Where to measure a polynomial thickness profile: the D-optimal sites

The model and the result

An oxide thickness y is read at positions r along a wafer diameter, with −R ≤ r ≤ R. Put x = r/R, so −1 ≤ x ≤ 1. The model is a polynomial of degree m ≥ 1,

y = β₀ + β₁x + … + βₘxᵐ + error,

with uncorrelated errors of zero mean and constant variance σ². Write f(x) = (1, x, …, xᵐ)ᵀ.

An approximate design ξ is a probability distribution of readings over [−1, 1]. Its information matrix is M(ξ) = ∫ f(x) f(x)ᵀ dξ(x). If N readings realise ξ and M is nonsingular, the least-squares coefficients have covariance (σ²/N) M⁻¹. A D-optimal design maximises det M and so minimises the determinant of this covariance. Using r instead of x multiplies det M by the constant R^(m(m+1)), which leaves the optimum unchanged.

Result. Let Pₘ be the Legendre polynomial with Pₘ(1) = 1. The unique D-optimal approximate design puts weight 1/(m+1) on each of the m+1 roots of (1 − x²)Pₘ′(x).

Derivation 1: conditions that an optimum must satisfy

Step 1: an optimum exists. The entries of M are moments of ξ. The moment vectors of probability distributions on [−1, 1] form a compact set, and det M is continuous on it, so a maximum is attained. It is positive, because any m+1 distinct points with positive weights give a nonsingular M. Let ξ now be an optimal design and M its matrix.

Step 2: move a little weight to a point x. The matrix becomes (1 − ε)M + ε f(x)f(x)ᵀ. The derivative of its log determinant at ε = 0 is

tr[M⁻¹(f(x)f(x)ᵀ − M)] = d(x) − (m+1), where d(x) = f(x)ᵀM⁻¹f(x).

Since ξ is optimal, d(x) ≤ m+1 on [−1, 1]. The average of d over ξ is tr(M⁻¹M) = m+1. By continuity, d(x) = m+1 at every support point.

Step 3: count the support points. The polynomial d(x) − (m+1) has degree 2m, because its leading coefficient is a diagonal element of the positive definite matrix M⁻¹. It is nowhere positive on [−1, 1], so each zero inside the interval has multiplicity at least two. With p interior support points and q endpoints in the support,

2p + q ≤ 2m, hence p + q ≤ m + q/2 ≤ m + 1.

A nonsingular M needs at least m+1 support points. Therefore p + q = m+1, which forces q = 2 and p = m−1. Both endpoints belong to the design.

Step 4: find the weights. Let the points be x₀, …, xₘ with weights w₀, …, wₘ. The matrix with rows f(xᵢ)ᵀ is a square Vandermonde matrix, so

det M = (w₀w₁…wₘ) · Π(i<j) (xᵢ − xⱼ)².

The weights sum to 1. By the inequality of arithmetic and geometric means their product is largest when every wᵢ = 1/(m+1).

Step 5: find the interior points. They maximise the product of squared differences, so for each interior xᵢ

Σ(j≠i) 1/(xᵢ − xⱼ) = 0.

Let ω(x) = Π(x − xⱼ) over all m+1 points, and write ω(x) = (x − xᵢ)g(x). Then ω′(xᵢ) = g(xᵢ) and ω″(xᵢ) = 2g′(xᵢ). The sum above is g′(xᵢ)/g(xᵢ), so the condition reads ω″(xᵢ) = 0.

Step 6: identify the polynomial. Since ±1 are points, ω = (x² − 1)q(x), where q has leading coefficient 1 and the m−1 interior points as roots. The polynomial ω″ has degree m−1, the same roots and leading coefficient m(m+1). Hence ω″ = m(m+1)q, or

(x² − 1)ω″ = m(m+1)ω.

Differentiate and set u = ω′:

[(x² − 1)u′]′ = m(m+1)u.

This is Legendre's equation. For u = Σaₖxᵏ it gives

(k+2)(k+1)aₖ₊₂ = [k(k+1) − m(m+1)]aₖ.

The bracket is nonzero for 0 ≤ k < m. For a polynomial of degree m, the coefficient aₘ and the value aₘ₊₁ = 0 therefore fix all lower coefficients, and u = cPₘ with a constant c ≠ 0. Substituting ω″ = cPₘ′ gives

ω = c(x² − 1)Pₘ′/[m(m+1)].

The support is the root set of (1 − x²)Pₘ′. Every optimum has this form and an optimum exists, so the result is proved.

Derivation 2: an upper bound that the design reaches

This route starts from the proposed points and compares them with every other design at once.

Step 1: the points are distinct. By orthogonality Pₘ has m simple roots in (−1, 1). Rolle's theorem places a root of Pₘ′ between each neighbouring pair, which accounts for all m−1 roots of Pₘ′. Together with ±1 they give m+1 distinct points xᵢ. Now define ω(x) = (1 − x²)Pₘ′(x). Legendre's equation gives

ω′ = −m(m+1)Pₘ and ω″ = −m(m+1)Pₘ′.

Step 2: use Lagrange polynomials. Let ℓᵢ be the polynomial of degree m with ℓᵢ(xᵢ) = 1 and ℓᵢ(xⱼ) = 0 for j ≠ i. Then ω(x) = ω′(xᵢ)(x − xᵢ)ℓᵢ(x). Differentiating twice at xᵢ gives

ℓᵢ′(xᵢ) = ω″(xᵢ)/[2ω′(xᵢ)] = Pₘ′(xᵢ)/[2Pₘ(xᵢ)].

This is zero at each interior point. Legendre's equation at x = 1 gives Pₘ′(1) = m(m+1)/2, so the Lagrange polynomial belonging to x = 1 has slope m(m+1)/4 there.

Step 3: sum the squares. Let D(x) = 1 − Σℓᵢ(x)². It has degree at most 2m and vanishes at all m+1 points. At xᵢ its derivative is −2ℓᵢ′(xᵢ), so the m−1 interior zeros are at least double. With the two endpoints this makes 2m zeros, hence D = C(1 − x²)[Pₘ′]² with a constant C. Comparing slopes at x = 1,

−m(m+1)/2 = −2C[m(m+1)/2]², so C = 1/[m(m+1)].

Therefore

Σℓᵢ(x)² = 1 − (1 − x²)[Pₘ′(x)]²/[m(m+1)] ≤ 1 on [−1, 1].

Step 4: bound every design. Let η be any design, and let L(η) be the matrix with elements ∫ℓᵢℓⱼ dη. Interpolation gives f(x) = Σf(xᵢ)ℓᵢ(x), so det M(η) = V² det L(η), where V is the Vandermonde determinant of the fixed points xᵢ. The eigenvalues of L are nonnegative. The inequality of arithmetic and geometric means gives

det L(η) ≤ [tr L(η)/(m+1)]^(m+1) ≤ (m+1)^(−(m+1)),

because tr L(η) = ∫Σℓᵢ² dη ≤ 1.

Step 5: reach the bound. For weight 1/(m+1) on each xᵢ, L is the identity matrix divided by m+1, and both inequalities become equalities. Conversely, equality requires tr L = 1, which confines η to the points xᵢ. Then L is diagonal with the weights as elements, and equality of the two means makes them equal. The optimum is unique.

The cubic profile on a wafer

For m = 3, P₃′(x) = (15x² − 3)/2. The sites are x = −1, −1/√5, 1/√5 and 1, each with weight 1/4.

Take a wafer of diameter 300 mm with an edge exclusion of 3 mm, so R = 147 mm. The four sites are r = ±147 mm and r = ±65.7 mm. A plan of 12 readings puts 3 at each site.

The fitted thickness has variance (σ²/N)d(x). In the Lagrange basis d(x) = 4Σℓᵢ(x)², so

d(x) = 4 − (1 − x²)[P₃′(x)]²/3.

It equals 4 at the sites and 13/4 at the wafer centre. For an assumed reading error σ = 0.2 nm, the standard error of the fitted thickness is 0.115 nm at each site and 0.104 nm at the centre.

The scaled variance d(x), which is the variance of the fitted thickness divided by σ²/N, is plotted along the diameter for the optimal cubic design and for equal weights at the equally spaced sites x = ±1 and ±1/3. The optimal curve touches 4 at its four sites and stays below 4 everywhere else. With equal spacing the curve is lower at the centre but rises above 4 between each inner site and the nearest end of the interval.

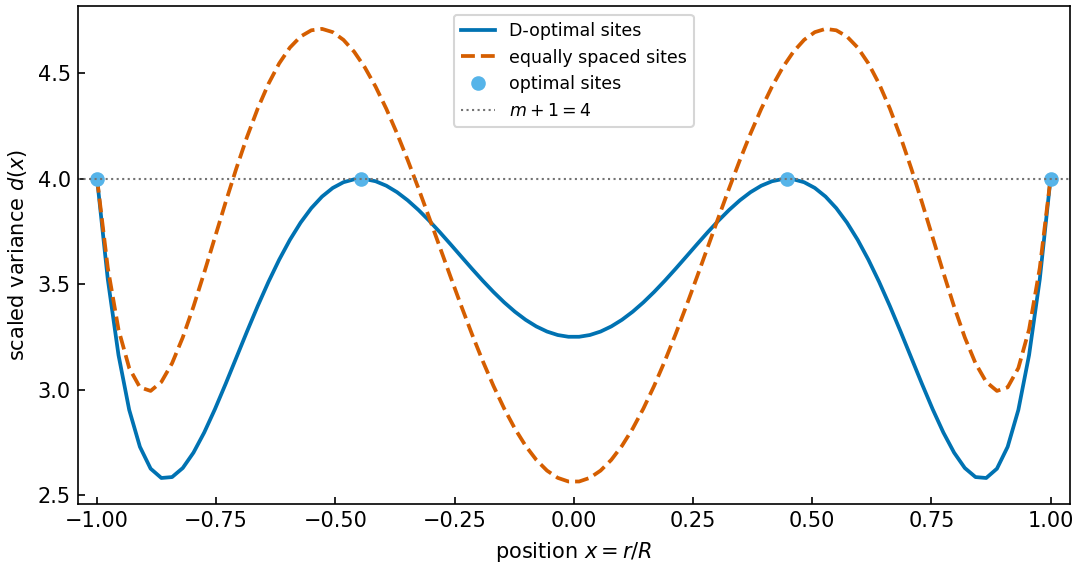

To compare a design η with the optimum ξ*, define its D-efficiency for the cubic as E = [det M(η)/det M(ξ*)]^(1/4). The covariance determinant is σ⁸/(N⁴ det M), so η needs N/E readings to match N optimal ones, with N treated as continuous.

• Equal weights at the equally spaced sites x = ±1 and ±1/3: E = 0.959.
• Uniform density along the whole diameter: E = 0.603. Here the moment of xᵏ is 1/(k+1) for even k and 0 for odd k.

What each route assumes

Both routes assume a polynomial of known degree m containing all powers from 0 to m, uncorrelated errors of constant variance, free choice of positions in the whole interval [−1, 1], and free choice of weights. A plan with N readings realises the optimal weights when N is a multiple of m+1.

Derivation 1 also uses compactness of the moment set, to secure an optimum, and differentiability of log det M, to obtain conditions on it. It does not presuppose the number of sites, their weights or the Legendre polynomial; all three follow from the conditions.

Derivation 2 takes the sites and weights as a proposal. It uses Legendre's equation, the orthogonality of the Legendre polynomials and the inequality of the means for eigenvalues. It needs neither a prior existence argument nor a derivative with respect to the design, since the bound covers every design directly.